## Response of the initial reactant profile in a memory hole

### Model and reference case

A model aminosilane enters a cylindrical hole of diameter $d$, depth $L$ and aspect ratio $A=L/d$. The results rest on four premises.

- Molecules of mass $m$ collide with the walls alone and leave them diffusely. Transport along the depth $x$ is Knudsen diffusion with the long-tube coefficient $D=\bar v d/3$, where $\bar v=\sqrt{8k_BT/\pi m}$.
- The bare sidewall captures a fraction $b\ll1$ of the incident flux $n\bar v/4$, where $n$ is the gas density. The floor captures none.
- The density at the mouth is held at $n_0=p/k_BT$ by the partial pressure $p$.
- The gas is quasi-steady: it adjusts before the wall coverage changes appreciably.

The wall area per unit volume is $4/d$, so the reactant balance is

$$D\frac{d^2n}{dx^2}=\frac{b\bar v}{d}\,n,\qquad n(0)=n_0,\qquad n'(L)=0 .$$

Its solution contains one parameter, the Thiele modulus $h$:

$$\frac{n}{n_0}=\frac{\cosh[h(1-x/L)]}{\cosh h},\qquad h=L\sqrt{\frac{b\bar v}{Dd}}=A\sqrt{3b}. \tag{1}$$

The fractional depletion at the bottom, and the sidewall uptake rates per area at the mouth and at the bottom, are

$$\Delta=1-\frac{1}{\cosh h},\qquad r_0=\frac{bp}{\sqrt{2\pi mk_BT}},\qquad r_L=\frac{r_0}{\cosh h}. \tag{2}$$

Integrating Eq. (1) gives the total uptake $\pi dL\,r_0\eta$, with $\eta=(\tanh h)/h$. For $h\ll1$, $\eta\to1$ and growth is reaction-limited, with uptake proportional to $b$. For $h\gg1$, $\eta\to1/h$ and growth is diffusion-limited, with uptake proportional to $\sqrt b$.

The reference case has $A$ = 70, $T$ = 550 K and $p$ = 10 Pa. The assumed model parameters are $b$ = 10⁻⁵, $d$ = 50 nm, $m$ = 150 amu and a site density $N_s$ = 3 nm$^{-2}$. The diffusion time $L^2/D$ = 2.64 × 10⁻⁶ s is far shorter than the filling time $N_s/r_0$ = 3.27 s, as the last premise requires. The model gives $h$ = 0.383, $\eta$ = 0.954 and $\Delta$ = 6.93 %, on the reaction-limited side.

### Question

How do $\Delta$ and $r_L$ respond to each of these changes, made one at a time?

1. The depth is doubled.
2. The sticking probability is multiplied by 10, or by 100.
3. The pressure, or the molecular mass, is doubled.
4. The temperature rises to 600 K, with $b\propto e^{-E_a/k_BT}$ and an assumed $E_a$ = 0.3 eV.
5. The floor captures molecules with the same probability $b$.

### Reasoning

For small $h$, $\Delta\simeq h^2/2=3bA^2/2$. For general $h$ the logarithmic sensitivity is

$$S=\frac{d\ln\Delta}{d\ln h}=\frac{h\tanh h}{\cosh h-1}.$$

Because $0<\tanh h<h$ and $\cosh h-1>h^2/2$, it obeys $0<S<2$. Multiplying $h$ by $k>1$ therefore raises $\Delta$ by a factor below $k^2$. In the reference case $S$ = 1.88, so modest changes should come near this bound.

**Depth.** The modulus doubles, so $\Delta$ grows somewhat less than fourfold. Since $r_0$ is unchanged, $r_L$ falls. Halving $d$ has the same effect.

**Sticking.** The depletion rises, but less than in proportion to $b$. At the bottom, more efficient capture competes with a poorer supply:

$$\frac{\partial\ln r_L}{\partial\ln b}=1-\frac h2\tanh h .$$

Thus $r_L$ first rises, peaks where $h\tanh h=2$, and then falls.

**Pressure and mass.** The balance is linear in $n$, and $\bar v$ cancels between transport and capture, so $\Delta$ stays fixed. By Eq. (2), doubling $p$ doubles $r_L$, and doubling $m$ at fixed $b$ divides it by $\sqrt2$.

**Temperature.** Heating changes $h$ through $b$ alone, which grows by a factor $g$ = 1.69. Hence $\Delta$ rises by less than $g$. The rate $r_0\propto b/\sqrt T$ grows by a factor 1.62, and $r_L$ by less.

**Floor.** Its area $\pi d^2/4$ equals that of a sidewall strip of height $d/4$. Treating it as this extra depth raises $h$ by the fraction $(d/4)/L$, and $\Delta$ by about $(d/4)S/L$, or 0.67 % of its value.

### Calculation

Equations (1) and (2) give the following values, with "ref" marking the reference case.

| Change | $h$ | $\Delta$ (%) | $(h/h_{\rm ref})^2$ | $\Delta/\Delta_{\rm ref}$ | $r_L/r_{L,\rm ref}$ |
|---|---|---|---|---|---|
| $L$ doubled | 0.767 | 23.6 | 4 | 3.41 | 0.821 |
| $b$ × 10 | 1.21 | 45.3 | 10 | 6.55 | 5.87 |
| $b$ × 100 | 3.83 | 95.7 | 100 | 13.8 | 4.64 |
| $p$ doubled | 0.383 | 6.93 | 1 | 1 | 2 |
| $m$ doubled | 0.383 | 6.93 | 1 | 1 | 0.707 |
| $T$ = 600 K | 0.499 | 11.3 | 1.69 | 1.63 | 1.55 |

Each increase of $\Delta$ lies below its predicted bound. The maximum of $r_L$ occurs at $h$ = 2.07, or $b$ = 2.90 × 10⁻⁴. The larger increase of $b$ passes this maximum and reaches the diffusion-limited side, with $\eta$ = 0.261. It initially coats the bottom more slowly than the smaller increase does.

How far does a higher sticking probability help the bottom of the hole? The plot shows $r_L$ and $\Delta$ against $b$, each relative to the reference case, at $A$ = 70 and fixed $p$, $T$ and $m$. Both start out nearly proportional to $b$ and then drop away from the bound $(h/h_{\rm ref})^2$: the depletion levels off as the gas at the bottom is exhausted, while $r_L$ peaks at $b$ = 2.90 × 10⁻⁴, at 7.78 times its reference value, and falls beyond it.

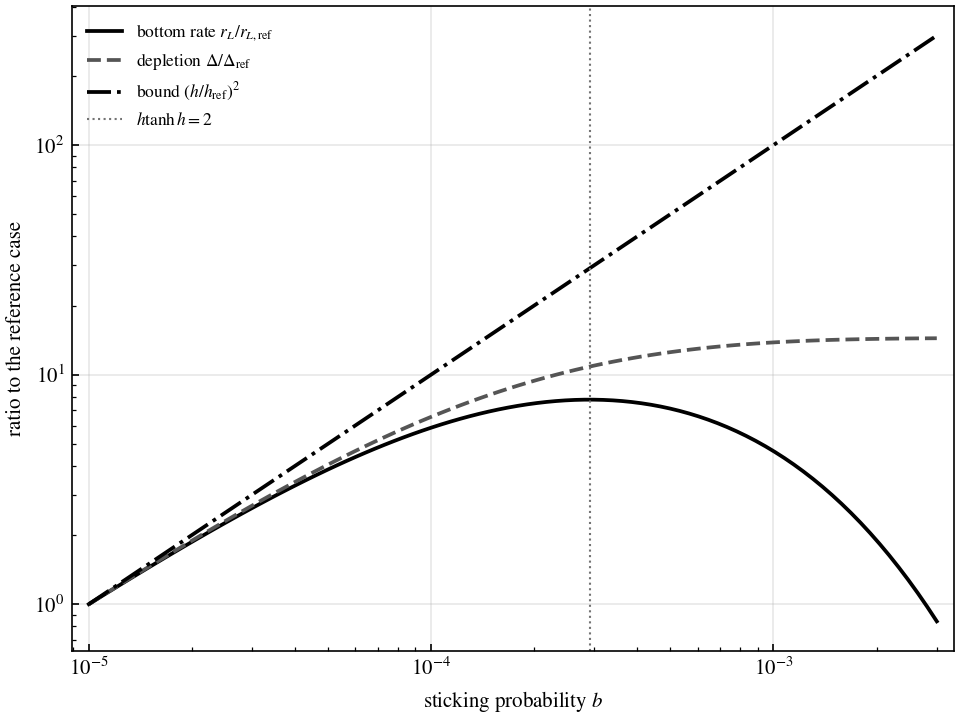

For the consuming floor, the boundary condition becomes $-Dn'(L)=b\bar v\,n(L)/4$. With $\epsilon=(d/4)h/L$, the solution is

$$\frac{n}{n_0}=\frac{\cosh[h(1-x/L)]+\epsilon\sinh[h(1-x/L)]}{\cosh h+\epsilon\sinh h}.$$

The depletion $1-n(L)/n_0$ rises from 6.925 % to 6.972 %. This relative increase of 0.67 % agrees with the estimate from the equivalent strip.